# Re: Can I reuse a slit diffusivity at ten times the length?

> I have a diffusivity inferred from steady free-molecular flow through a slit 100 gaps long. The next slit has the same gap and gas but is 1000 gaps long. Can I reuse the value? I have a plot of wall-to-wall flights, but I don't see how to get a decision out of it.

No, but you can correct it with one added term, and the plot shows where that term comes from.

The quantity you need is the mean square displacement along the flow per flight, $M$. In a random-walk estimate the diffusivity is $D = M/(2\tau)$, where $\tau = 2h/\bar v$ is the mean time between wall hits, $h$ the gap and $\bar v$ the mean molecular speed. So

$$D = \frac{h\bar v}{4}\,m, \qquad m = \frac{M}{h^2}.$$

The green curve is $m$, counting only flights with displacements up to $s$. A reusable diffusivity needs that curve to level off well before $s$ reaches the slit length. The plot stops at 12 gaps, so you have to find out what happens further right. The rays at the bottom tell you.

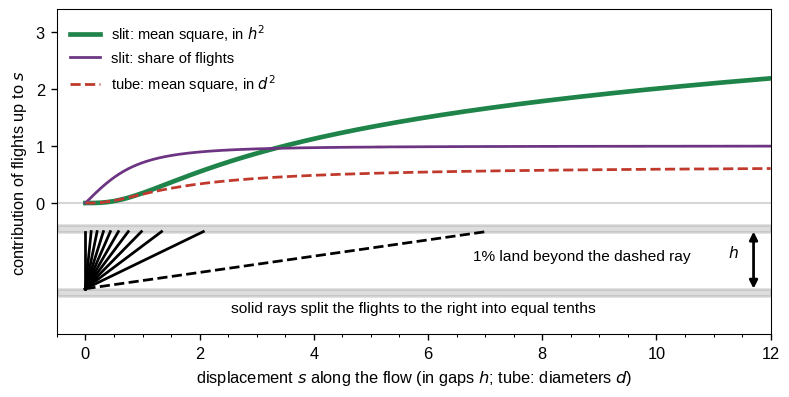

**Step 1: get the tail from two rays.** Of the flights to the right, a tenth land beyond the last solid ray and a hundredth beyond the dashed one. Read where those two rays touch the upper plate and divide the larger distance by the smaller. If the share landing beyond $s$ fell exactly as $1/s^2$, the ratio would be $\sqrt{10}\approx 3.2$. Yours will come out slightly higher, because the nearer ray has not quite reached the inverse-square regime.

**Step 2: weigh the tail.** Double the distance, and the share of flights in the next stretch drops by a factor of four. Their squared displacement rises by a factor of four. Every doubling of $s$ therefore adds the same amount to $m$. This is what a logarithmically divergent second moment looks like: ever fewer flights, each counting for correspondingly more.

The dashed ray even gives you the amount. It lands at about $7h$ with 1% beyond it, so the share beyond $s$ is roughly $0.01\times 7^2\,h^2/s^2 = 0.49\,h^2/s^2$. The matching density of displacements is $0.98\,h^2/s^3$. Multiply by $s^2$, integrate over one doubling, and $m$ grows by

$$0.98\,\ln 2 \approx 0.68.$$

Now test that on the green curve: read it at 6 and at 12, and subtract. A single ray has predicted the climb of a curve drawn above it. The exact coefficient in the far tail is 1, so from here on I'll use $\ln 2$ per doubling, or $\ln 10 \approx 2.3$ per decade.

**Step 3: extend to your lengths.** The green curve ends at about 2.2. As a cutoff, take the slit length $L$, since no flight can carry a molecule further than that inside the slit:

- $L = 100h$: $m \approx 2.2 + \ln(100/12) \approx 4.3$
- $L = 1000h$: $m \approx 2.2 + \ln(1000/12) \approx 6.6$

Reusing the short-slit value would underestimate the diffusivity of the long slit by about 35%. A full numerical solution of the steady flow, ends included, gives 4.71 and 7.05 in place of these two numbers, hence an underestimate of 33%.

**Step 4: correct by adding.** The cutoff "at $L$" is rough. Put it at $2L$ instead and both values of $m$ rise by 0.7, but their difference stays put. That makes the difference the trustworthy part:

$$D(L_2) \approx D(L_1) + \frac{h\bar v}{4}\,\ln\frac{L_2}{L_1}.$$

Starting from the full solution at $100h$, this gives $4.71 + 2.30 = 7.01$, against 7.05 computed directly. You need the gap and the mean speed, but no new flow calculation.

**What to compare when you make the decision.** The purple curve counts flights without weighting them. Where it has visibly flattened, you have a good census of the molecules' flights, yet at the right edge of the plot the green curve has collected only a third of the $m$ that applies at $1000h$. If you sample flights by ray tracing, convergence of the histogram tells you little about convergence of the diffusivity.

The red curve shows the case in which reuse is sound. In a round tube, a long flight has to point close to one line, the axis. In a slit it only has to lie close to a plane, which leaves many more directions. The tube's tail is one power steeper, so each further doubling adds about half as much as the one before, and the sum closes at $\tfrac23 d^2$, with $d$ the diameter. A long tube therefore has a length-independent diffusivity, $d\bar v/3$.

**Before you apply the correction,** check that your slit resembles the model: very wide, flat, parallel plates, open at both ends, with diffuse (cosine-law) reflection, no reaction at the walls and no gas collisions. If the mean free path is shorter than the slit, or pillars block the long flights, the logarithm stops growing earlier and the added term is too large.